**Linewidth of a non-linear spin-torque oscillator**

A spin-torque oscillator has a stable amplitude and a free phase. Thermal noise makes the phase wander, and this gives the emitted line its width. The aim is to derive the full width at half maximum in angular frequency,

Δω = Γ₊(p₀) (kT/E₀) (1 + ν²),  ν = 2Np₀/κ.

Here p₀ is the operating power, Γ₊ the amplitude damping rate of the undriven oscillator, E₀ an oscillation energy defined below, N = dω/dp at p₀, and κ the rate at which a small amplitude deviation of the running oscillator decays. Cover the text after each "Predict" and answer before reading on.

**1. Variables and premises**

Take a magnet of volume V and saturation magnetisation Mₛ that moves as one macrospin, with gyromagnetic ratio γ > 0. Its unit magnetisation m precesses around an axis z. Let p be the average of (1 − m_z)/2 over the azimuth of an orbit. The action of that orbit is

J = λp,  λ = 2MₛV/γ.

Hamilton's equations make the conjugate angle φ advance at the rate dE/dJ, where E is the magnetic energy. Hence

dE/dp = λω(p).  (1)

The direction of φ is chosen so that ω > 0. Combine power and phase in one complex amplitude,

c = a e^(−iφ),  a = √p.

The premises are these.

P1. Damping and drive, averaged over a cycle, depend on p alone:

dc/dt = −iω(p)c − Γ₊(p)c + Γ₋(p)c + f(t).  (2)

Γ₊ is the natural damping rate of the amplitude and Γ₋ is the anti-damping from the spin current.

P2. f is Gaussian white noise with independent real and imaginary parts of equal strength: ⟨f(t)f*(t′)⟩ = 2D δ(t − t′). Each part therefore has correlation D δ(t − t′).

P3. The noise comes from the bath that causes Γ₊, at temperature T. The drive adds no noise.

P4. There is a stable operating power p₀ > 0. Fluctuations about it are small enough that ω and Γ± can be expanded to first order and D replaced by D(p₀).

P5. Phase diffusion is slow compared with amplitude relaxation: Δω ≪ κ.

**2. How strong is the noise?**

Predict: if the drive is switched off, which probability density must the noise and the damping maintain together?

It is the Boltzmann density P ∝ exp(−E/kT). The area element in the plane of c is a da dφ = ½ dp dφ, which is proportional to dJ dφ, so this is a density per unit area of that plane.

Precession moves points along circles of constant E and leaves P unchanged. The radial current from damping and noise must vanish. A real noise component of strength D gives a diffusion coefficient D/2. With the power-dependent noise read so that its current is −(D/2) ∂P/∂a, the condition is

−Γ₊aP − (D/2) ∂P/∂a = 0.

Since p = a², equation (1) gives ∂P/∂a = −(2aλω/kT)P. Therefore

D(p) = Γ₊(p) kT/(λω(p)).  (3)

**3. Separate amplitude and phase**

Multiply (2) by e^(iφ) and write f e^(iφ) = g₁ + i g₂. The left side becomes da/dt − i a dφ/dt. Real and imaginary parts give

da/dt = −[Γ₊(p) − Γ₋(p)]a + g₁,
dφ/dt = ω(p) − g₂/a.  (4)

A rotation of isotropic white noise leaves its statistics unchanged, so g₁ and g₂ are independent and each has strength D. A tangential noise step of length ℓ also lengthens the radius by ℓ²/(2a), which on average adds a drift D/(2a) to da/dt. This drift, like the drift from the power dependence of D, is of second order in the noise. Both are absent from the first-order theory of P4.

Without noise, steady operation requires

Γ₊(p₀) = Γ₋(p₀).

Now put a = √p₀ (1 + x), where x is the fractional amplitude deviation.

Predict: by what fraction does the power change when the amplitude changes by the fraction x?

To first order it changes by 2x, so p − p₀ = 2p₀x. This factor 2 enters twice. In the amplitude equation it gives

dx/dt = −κx + g₁/√p₀,  κ = 2p₀ d(Γ₊ − Γ₋)/dp at p₀.  (5)

In the phase equation, with ω₀ = ω(p₀), it gives

dφ/dt = ω₀ + 2Np₀x − g₂/√p₀.  (6)

Stability means κ > 0. Define

ν = 2Np₀/κ.  (7)

If one prefers the symbol Γₚ = κ/2 = p₀ d(Γ₊ − Γ₋)/dp, the same quantity reads ν = Np₀/Γₚ. The deviation x itself decays as e^(−κt) = e^(−2Γₚt), so Γₚ is half the amplitude relaxation rate.

**4. What one amplitude kick does to the phase**

Predict: the noise suddenly changes the amplitude by the fraction x₀. The amplitude recovers. Does the phase recover too?

It does not. During the recovery the frequency is shifted by 2Np₀x₀e^(−κt) = νκx₀e^(−κt). The accumulated phase is

∫₀^∞ νκx₀e^(−κt) dt = νx₀.

A radial kick of fractional size x₀ thus leaves a lasting phase shift νx₀. A tangential kick of the same fractional size shifts the phase by x₀ in magnitude. The two kinds of kick are independent and equally strong, so their variances add in the ratio ν² : 1. This is the origin of the factor 1 + ν². The next step obtains it with its full time dependence.

**5. The phase variance**

Let W = D(p₀)/p₀. Both g₁/√p₀ and g₂/√p₀ have strength W. The stationary solution of (5) is

x(t) = ∫₀^∞ e^(−κs) g₁(t − s)/√p₀ ds,

and its correlation is

⟨x(t + τ)x(t)⟩ = (W/2κ) e^(−κ|τ|).  (8)

Let ψ(τ) be the phase gained in a time τ > 0 beyond ω₀τ. By (6) and (7),

ψ(τ) = ∫₀^τ [νκx(t) − g₂(t)/√p₀] dt.

The g₂ part contributes Wτ to the variance. The x part contributes a double integral of (8). For a lag s between the two times, the available range has length τ − s, and each lag occurs with both signs. So

⟨ψ²⟩ = Wτ + 2(νκ)²(W/2κ) ∫₀^τ (τ − s)e^(−κs) ds.

The integral equals τ/κ − (1 − e^(−κτ))/κ². Hence

⟨ψ²⟩ = W{τ + ν²[τ − (1 − e^(−κτ))/κ]}.  (9)

Predict: what is the slope of this variance at short times, and what is it at long times?

At τ → 0 the bracket multiplying ν² starts as κτ²/2, so the slope is W. At κτ ≫ 1 the slope is

Δω = W(1 + ν²).  (10)

So far Δω is the name of a slope. It remains to show that it is also the width of the line.

**6. From phase variance to spectrum**

The signal correlation is

C(τ) = ⟨c(t + τ)c*(t)⟩ = p₀e^(−iω₀τ) ⟨(1 + x(τ))(1 + x(0))e^(−iψ)⟩,

with the starting time set to zero inside the last average. Equations (5) and (6) are linear with Gaussian noise, so x and ψ are jointly Gaussian. For such variables,

⟨(1 + x(τ))(1 + x(0))e^(−iψ)⟩ = e^(−⟨ψ²⟩/2) [(1 − ib)² + ⟨x(τ)x(0)⟩],

where b is the covariance of ψ(τ) with x(0). Its covariance with x(τ) is the same:

b = νκ ∫₀^τ (W/2κ)e^(−κs) ds = νW(1 − e^(−κτ))/(2κ).

Now use P5. Because 2|ν| ≤ 1 + ν², we have |b| ≤ Δω/(4κ). By (8), ⟨x(τ)x(0)⟩ ≤ Δω/(2κ). The square bracket therefore tends to 1 as Δω/κ → 0.

The exponential factor is, from (9) and (10),

e^(−⟨ψ²⟩/2) = e^(−Δωτ/2) exp[ν²W(1 − e^(−κτ))/(2κ)].

Its second factor lies between 1 and exp[Δω/(2κ)], and it also tends to 1. What remains, with |τ| covering both signs of the delay, is

C(τ) = p₀ e^(−iω₀τ) e^(−Δω|τ|/2).  (11)

Predict: the correlation decays at the rate Δω/2. Is the full width of the line Δω/2, Δω or 2Δω?

Take the Fourier transform at angular frequency Ω:

S(Ω) = ∫ C(τ)e^(iΩτ) dτ = p₀ Δω/[(Ω − ω₀)² + (Δω/2)²].  (12)

This Lorentzian falls to half its peak at Ω − ω₀ = ±Δω/2. Its full width at half maximum is Δω, in angular frequency. The width in ordinary frequency is Δω/(2π).

**7. Insert the thermal noise**

Equation (3) at p₀ gives

W = D(p₀)/p₀ = Γ₊(p₀) kT/(λω₀p₀).

Define E₀ = λω₀p₀, the product of action and angular frequency. With (10),

Δω = Γ₊(p₀) (kT/E₀) [1 + (2Np₀/κ)²].  (13)

This is the result, under P1 to P5.

Predict: when is E₀ the energy stored in the oscillation, measured from rest?

By (1) the stored energy is λ∫₀^p₀ ω(p) dp. If ω does not depend on p, this integral is λω₀p₀ = E₀. If ω(p) = ω₀ + N(p − p₀), the stored energy is E₀ − λNp₀²/2, and (13) still contains E₀.

Predict: does a red shift (N < 0) narrow the line while a blue shift (N > 0) broadens it?

No. N enters squared, so at fixed p₀, ω₀, Γ₊ and κ both signs broaden the line equally. The minimum lies at N = 0, where Δω = Γ₊(p₀) kT/E₀.

**8. A model for the rates**

For numbers, Γ₊ and Γ₋ need a definite form. Take

Γ₊ = Γ₀(1 + Qp),  Γ₋ = ζΓ₀(1 − p),

where ζ is the drive divided by its threshold value and Q ≥ 0 describes non-linear damping. For ζ > 1, equality of the rates gives

p₀ = (ζ − 1)/(ζ + Q).

The derivative of Γ₊ − Γ₋ is Γ₀(Q + ζ), so (5) gives

κ = 2Γ₀(ζ − 1).

Predict: what happens to condition P5 as the drive is lowered towards threshold?

κ goes to zero while W grows as 1/p₀. The ratio Δω/κ then diverges, and P5 fails. The result therefore needs a drive far enough above threshold that Δω ≪ κ.

The model also allows a check of ν without linearisation. Without noise,

dp/dt = −2Γ₀(ζ + Q)p(p − p₀).

Let ω = ω₀ + N(p − p₀), and start at p = p₀(1 + x)². The phase gained while p returns to p₀ is

∫ N(p − p₀) dt = −[N/(2Γ₀(ζ + Q))] ∫ dp/p = [N/(Γ₀(ζ + Q))] ln(1 + x),

with the p integral running from p₀(1 + x)² to p₀. Since Γ₀(ζ + Q) = κ/(2p₀), the phase is ν ln(1 + x). For small x it is νx, in agreement with section 4.

**9. Numerical illustration: a YIG/Pt disc at zero frequency shift**

Consider a model disc of the yttrium iron garnet/platinum kind. The garnet is the macrospin, and spin current from the platinum supplies Γ₋. The magnetic disc has a diameter of 500 nm and a thickness of 20 nm, the temperature is 300 K, and the drive is ζ = 1.5.

The other parameters are assumed:

- Mₛ = 1.4 × 10⁵ A/m and g = 2, with γ = gμ_B/ħ
- ω₀/(2π) = 5 × 10⁹ s⁻¹
- Γ₀ = 2 × 10⁷ s⁻¹ and Q = 2

The field angle θ is tuned to θ*, where the model frequency does not depend on power. Then N = 0 and ν = 0, and E₀ is the stored energy.

The steps are:

1. Action scale: λ = 2MₛV/γ = 6.25 × 10⁻²⁷ J s.
2. Operating power: p₀ = 0.143.
3. Energy: E₀ = λω₀p₀ = 2.81 × 10⁻¹⁷ J, so kT/E₀ = 1.48 × 10⁻⁴.
4. Damping at the operating point: Γ₊(p₀) = 2.57 × 10⁷ s⁻¹.
5. Linewidth: Δω = Γ₊(p₀) kT/E₀ = 3800 s⁻¹, or Δω/(2π) = 604 Hz.

The relaxation rate is κ = 2.00 × 10⁷ s⁻¹, so Δω/κ = 1.90 × 10⁻⁴, and the condition of slow phase diffusion is met.

Predict: how accurately must the angle be set to keep this width?

Assume that near θ* the coefficient N/(2π) changes by 2 × 10⁸ s⁻¹ per degree, while p₀, ω₀ and the rates stay fixed. The width doubles when |ν| = 1, which happens at |θ − θ*| = κ/(2p₀|dN/dθ|) = 0.0557 degrees. At an offset of 0.5 degrees, |ν| = 8.98 and the width is Δω/(2π) = 4.93 × 10⁴ Hz. There Δω/κ = 0.0155. In this model, tuning the angle from that offset to θ* narrows the line by the factor 1 + ν² = 81.6.

θ − θ*, the offset of the field angle, is varied up to 0.5 degrees on either side of zero, and the linewidth Δω/(2π) is plotted on a logarithmic scale for the same disc at T = 300 K and ζ = 1.5, with p₀, ω₀ and the rates held fixed. The line is narrowest at θ* and broadens equally on both sides. The vertical lines mark |ν| = 1, where the width is twice its minimum.

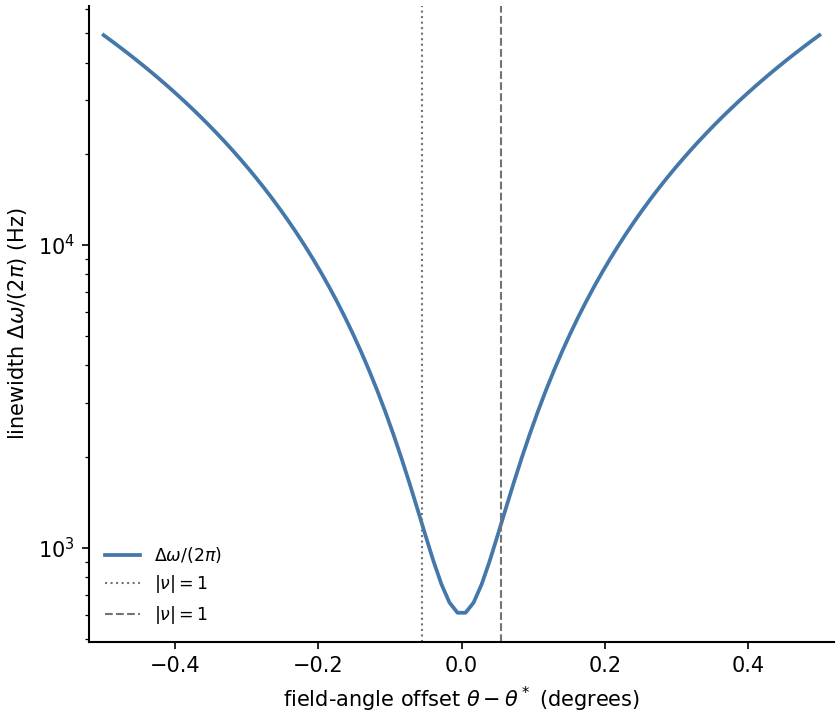

